# Griffiths tail of the diluted transverse-field Ising chain

## Model and target

I take an Ising chain in a transverse field with random bonds,

$$H=-\sum_{j\ge1} J_j\,\sigma^x_j\sigma^x_{j+1}-h\sum_{j\ge1}\sigma^z_j ,$$

where the $\sigma$ are Pauli matrices. Each $J_j$ independently equals $J$ with probability $p$ and $0$ with probability $1-p$. I set $\hbar=k_B=1$, so $T$ is an energy. My premises are $J>h>0$ and $h/J<p<1$, and I write $\lambda=h/J$.

The missing bonds cut the chain into clusters. The cluster that starts at site 1 has $L$ spins with probability $(1-p)p^{L-1}$, which falls as $e^{-cL}$ with $c=\ln(1/p)$.

I add a small field term $-f\sigma^x_1$ and define $\chi=\partial\langle\sigma^x_1\rangle/\partial f$ at $f=0$. The bar denotes the average over bonds. The claim is that constants $0<c_1<c_2$ exist with

$$c_1T^{1/z'-1}\le\bar\chi(T)\le c_2T^{1/z'-1}\quad(T\to0),\qquad \frac1{z'}=\theta\equiv\frac{\ln(1/p)}{\ln(J/h)} .$$

This is the law $\chi\sim T^{d/z'-1}$ at $d=1$. The premise $h/J<p<1$ is the same as $0<\theta<1$, so $\bar\chi$ diverges.

## Common starting point: the end spin is a free fermion

For one cluster of $L$ spins I define Majorana operators

$$a_j=\Big(\prod_{k<j}\sigma^z_k\Big)\sigma^x_j,\qquad b_j=\Big(\prod_{k<j}\sigma^z_k\Big)\sigma^y_j .$$

Then $\sigma^z_j=-ia_jb_j$ and $\sigma^x_j\sigma^x_{j+1}=-ib_ja_{j+1}$, so

$$H=i\sum_{jk}a_jM_{jk}b_k,\qquad M_{jj}=h,\quad M_{j+1,j}=-J ,$$

with all other entries zero. Let $s_k$ be the singular values of $M$ and $\phi_k$ the normalised eigenvectors of $MM^T$ with eigenvalues $s_k^2$. Each mode costs an excitation energy of twice $s_k$.

Since $\sigma^x_1=a_1=\sum_k\phi_k(1)\tilde a_k$ is linear in the modes, its imaginary-time correlation is

$$\langle\sigma^x_1(\tau)\sigma^x_1(0)\rangle=\sum_k\phi_k(1)^2\,\frac{\cosh[s_k(1/T-2\tau)]}{\cosh(s_k/T)} .$$

Symmetry gives $\langle\sigma^x_1\rangle=0$ at $f=0$. Integrating over $0<\tau<1/T$ therefore gives the static response

$$\chi_L(T)=\sum_k\phi_k(1)^2\,\frac{\tanh(s_k/T)}{s_k}. \tag{1}$$

## Route 1: find the soft mode, then count clusters

**The soft mode.** Forward substitution inverts $M$: $(M^{-1})_{jk}=\lambda^{k-j}/h$ for $j\ge k$, and zero for $j<k$. I write $M^{-1}=R-U$, where $R_{jk}=\lambda^{k-j}/h$ for all $j,k$, and $U$ is the part of $R$ above the diagonal.

The matrix $R$ has rank one. Its singular value is

$$N_L=\frac{\lambda^{-(L-1)}}{h}\,\frac{1-(\lambda^L)^2}{1-\lambda^2},$$

and its right singular vector is proportional to $(1,\lambda,\lambda^2,\dots)$. Summing the diagonals of $U$ bounds its norm:

$$\|U\|\le\frac1h\sum_{m\ge1}\lambda^m=\frac1{J-h}.$$

Weyl's inequality for singular values then gives two facts:

- the smallest singular value $s_1$ obeys $|1/s_1-N_L|\le1/(J-h)$;
- all other singular values obey $s_k\ge J-h$.

As $L$ grows, $\|U\|/N_L\to0$, hence

$$s_1\simeq g\lambda^{L-1},\quad g=h(1-\lambda^2),\qquad \phi_1(1)^2\to1-\lambda^2. \tag{2}$$

The lowest splitting, twice $s_1$, falls as $e^{-aL}$ with $a=\ln(J/h)$. The probability of a splitting below $\epsilon$ thus scales as $e^{-cL}$ at $L=\ln(1/\epsilon)/a$, which is $\epsilon^{c/a}=\epsilon^{\theta}$. Clusters this soft lie at a typical distance $\ell\sim\epsilon^{-\theta}$, so $\epsilon\sim\ell^{-z'}$ with $z'=1/\theta$. This fixes the meaning of $z'$.

**The sum over clusters.** In (1) the modes above $J-h$ add at most $1/(J-h)$ to each $\chi_L$, because the weights sum to one and $\tanh\le1$. I insert (2) for the soft mode and put $n=L-1$:

$$\bar\chi(T)\simeq\frac{1-p}{h}\sum_{n\ge0}\Big(\frac p\lambda\Big)^{n}\tanh\frac{g\lambda^n}{T}. \tag{3}$$

Any fixed set of short clusters contributes a bounded amount, while the sum diverges as $T\to0$. The relative errors of (2) vanish for long clusters, so (3) gives the leading term.

Extending the sum to $n\to-\infty$ adds at most $\sum_{n<0}(p/\lambda)^n$, which is finite since $p>\lambda$. The extended sum $S(T)$ converges at its upper end too, where its terms fall as $p^n$. Shifting $n$ by one gives

$$S(\lambda T)=\frac p\lambda\,S(T)=\lambda^{\theta-1}S(T),$$

because $p=\lambda^\theta$. So $S(T)=T^{\theta-1}Q(\ln T)$, where $Q$ is continuous, positive and periodic with period $\ln(1/\lambda)$. Such a $Q$ lies between two positive constants, which proves the claim.

**The amplitude.** Averaging $Q$ over one period turns the sum over $n$ into an integral. With $x=g\lambda^n/T$ I get

$$h\bar\chi\to A\Big(\frac Th\Big)^{\theta-1},\qquad A=\frac{(1-p)(1-\lambda^2)^{1-\theta}}{\ln(1/\lambda)}\int_0^\infty x^{\theta-2}\tanh x\,dx. \tag{4}$$

The arrow here includes the average over the period.

## Route 2: follow the response along the chain

Now I use neither normal modes nor a sum over cluster lengths. I start from the expansion

$$\frac{\tanh(s/T)}{s}=T\sum_{n\ge0}\frac{2}{s^2+\omega_n^2},\qquad \omega_n=\Big(n+\frac12\Big)\pi T .$$

With $u(\omega)=\omega^2[(MM^T+\omega^2)^{-1}]_{11}$, equation (1) becomes, after averaging over the bonds,

$$\bar\chi=T\sum_{n\ge0}\frac{2\,\overline{u(\omega_n)}}{\omega_n^2}. \tag{5}$$

**The recursion.** To find $u$ I solve $\omega x+My=e_1$ and $\omega y=M^Tx$, where $e_1$ is the first unit vector. Eliminating $y$ shows that $u=\omega x_1$.

Let $u'$ be the same quantity for the chain that begins at site 2. If the first bond is present, that chain is driven by $Jy_1$, so $x_2=(u'/\omega)Jy_1$. The equations at site 1 read

$$\omega x_1+hy_1=1,\qquad \omega y_1=hx_1-Jx_2 .$$

They give $u/(1-u)=(\omega^2+u'J^2)/h^2$. With $q=u/(1-u)$, $\Omega=\omega^2/h^2$ and $\kappa=(J/h)^2$,

$$q=F(q')\equiv\Omega+\kappa\,\frac{q'}{1+q'} . \tag{6}$$

If the bond is missing, $q=\Omega=F(0)$. Here $q'$ is independent of the first bond and has the same distribution as $q$.

**A variable in which the map is a multiplication.** The fixed points of $F$ satisfy $q_++q_-=\Omega+\kappa-1$ and $q_+q_-=-\Omega$, with $q_+>0>q_-$. Consequently $\kappa=(1+q_+)(1+q_-)$. Defining

$$t=\frac{q-q_-}{q_+-q},\qquad \mu=\frac{1+q_+}{1+q_-},$$

I find that $q=F(q')$ means $t=\mu t'$. The value $q=0$ corresponds to $t_0=-q_-/q_+=\Omega/q_+^2$.

**The tail.** Let $D(y)$ be the probability that $t>y$. Conditioning on the first bond gives

$$D(y)=1\ \ (y<\mu t_0),\qquad D(y)=p\,D(y/\mu)\ \ (y\ge\mu t_0).$$

For $y\ge t_0$ this equation implies

$$\Big(\frac y{t_0}\Big)^{-\alpha}\le D(y)\le\frac1p\Big(\frac y{t_0}\Big)^{-\alpha},\qquad \alpha=\frac{\ln(1/p)}{\ln\mu}. \tag{7}$$

**The average.** In terms of $t$,

$$u=\frac{q_+t+q_-}{(1+q_+)t+1+q_-},\qquad \frac{du}{dt}=\frac{q_+-q_-}{[(1+q_+)t+1+q_-]^2}>0 .$$

Since $u=0$ at $t_0$, I have $\bar u=\int_{t_0}^\infty(du/dt)\,D(t)\,dt$. By (7), $\bar u$ lies between $I_\omega t_0^\alpha$ and $I_\omega t_0^\alpha/p$, where $I_\omega=\int_{t_0}^\infty(du/dt)\,t^{-\alpha}dt$.

As $\omega\to0$, $q_-\to0$, $q_+\to\kappa-1$ and $\mu\to\kappa$. Hence $\alpha\to\theta/2<1$, and $I_\omega$ tends to the finite positive value

$$\int_0^\infty\frac{(\kappa-1)\,t^{-\theta/2}}{(1+\kappa t)^2}\,dt .$$

The correction to $\alpha$ is of order $\omega^2$, and $\omega^2\ln\omega\to0$. So $t_0^\alpha$ is asymptotically a constant times $\omega^\theta$, and $\bar u$ lies between two positive multiples of $\omega^\theta$ at small $\omega$.

**Back to temperature.** Because $u\le1$, an upper bound $\bar u\le C\omega^\theta$ holds at all $\omega$ once $C$ is large enough. Equation (5) then gives

$$\bar\chi\le CT\sum_{n\ge0}2\,\omega_n^{\theta-2}\propto T^{\theta-1},$$

and the sum converges because $\theta<1$. All terms of (5) are positive, so the $n=0$ term alone supplies a lower bound, again proportional to $T^{\theta-1}$. This proves the claim a second time.

## A numerical comparison

For a model chain I assume $J/h=2$ and $p=0.7$. Then $\theta=0.515$, $z'=1.94$, and the susceptibility exponent is $\theta-1=-0.485$. The power law raises $\bar\chi$ by a factor 3.06 when $T$ falls tenfold.

Equation (4) gives the amplitude $A=1.436$. For route 2 I evaluate $K=\bar u/(\omega/h)^\theta$ at one small frequency, $\omega/h=10^{-5}$, and treat it as constant. The sum (5) becomes

$$A=K\,\frac{2\,(2^{2-\theta}-1)\,\zeta(2-\theta)}{\pi^{2-\theta}},$$

where $\zeta$ is the Riemann zeta function. This gives $A=1.436$, in agreement with route 1.

The averaged susceptibility $h\bar\chi$ from the soft-mode sum (3) is plotted against $T/h$ together with the power law (4), for two bond probabilities $p$ at fixed $J/h=2$. On cooling, each sum approaches its power law from below, and the rise is steeper for the larger $p$.

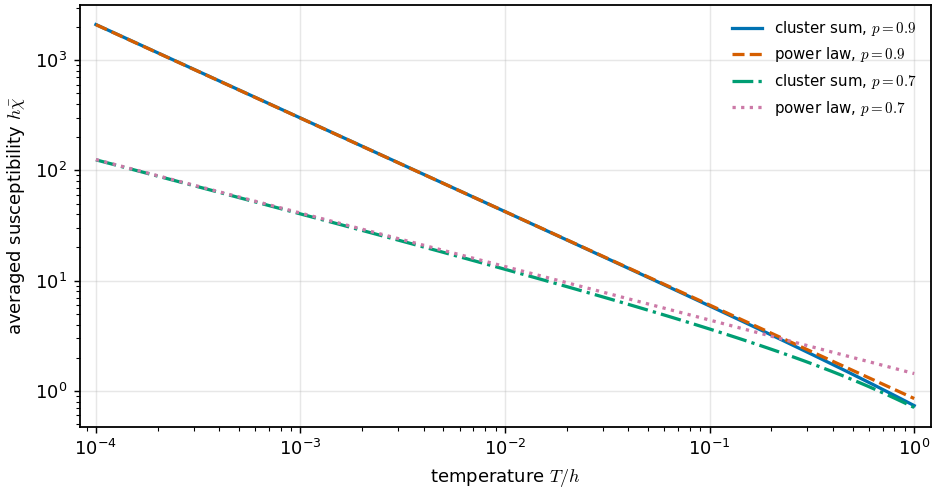

## From the end spin to a uniform field

For a uniform field along $x$ I keep the lowest doublet of each cluster, which is a further premise. Its response is $m_L^2\tanh(s_1/T)/s_1$, where $m_L=|\sum_i\langle0|\sigma^x_i|1\rangle|$ connects the two states.

Griffiths' first inequality, applied to the ferromagnetic Ising model in imaginary time, makes the zero-temperature correlations $\langle\sigma^x_i(\tau)\sigma^x_j(0)\rangle$ non-negative. At long $\tau$ their sign is that of $\langle0|\sigma^x_i|1\rangle\langle1|\sigma^x_j|0\rangle$. The terms in $m_L$ therefore cannot cancel, and $|\phi_1(1)|\le m_L\le L$.

There are $(1-p)^2p^{L-1}$ clusters of length $L$ per site. The lower bound on $m_L$ reproduces $T^{\theta-1}$. With the upper bound, the sum is controlled by lengths near $\ln(h/T)/\ln(J/h)$, so it is at most of order $T^{\theta-1}\ln^2(h/T)$. Either way $\ln\chi/\ln T\to\theta-1$, so the uniform susceptibility has the same exponent $1/z'-1$.

## What each route assumes

**Both routes** assume independent bonds that are either $J$ or zero, a uniform field $h$, $h/J<p<1$, thermal equilibrium and $T\to0$. Both use the free-fermion form of the end spin.

**Route 1** assumes that each cluster is finite and uniform inside, so that $M^{-1}$ is explicit. It needs $J>h$ to separate one soft mode from the others, which stay above $J-h$. It then needs the probability of each length.

**Route 2** assumes that the chain beyond the first bond is independent of that bond and statistically identical to the whole. It needs $J>h$ so that $q_+$ stays positive as $\omega\to0$. It requires no separation of modes, and the exponent comes from the condition $p\,(J/h)^{\theta}=1$ on a single bond.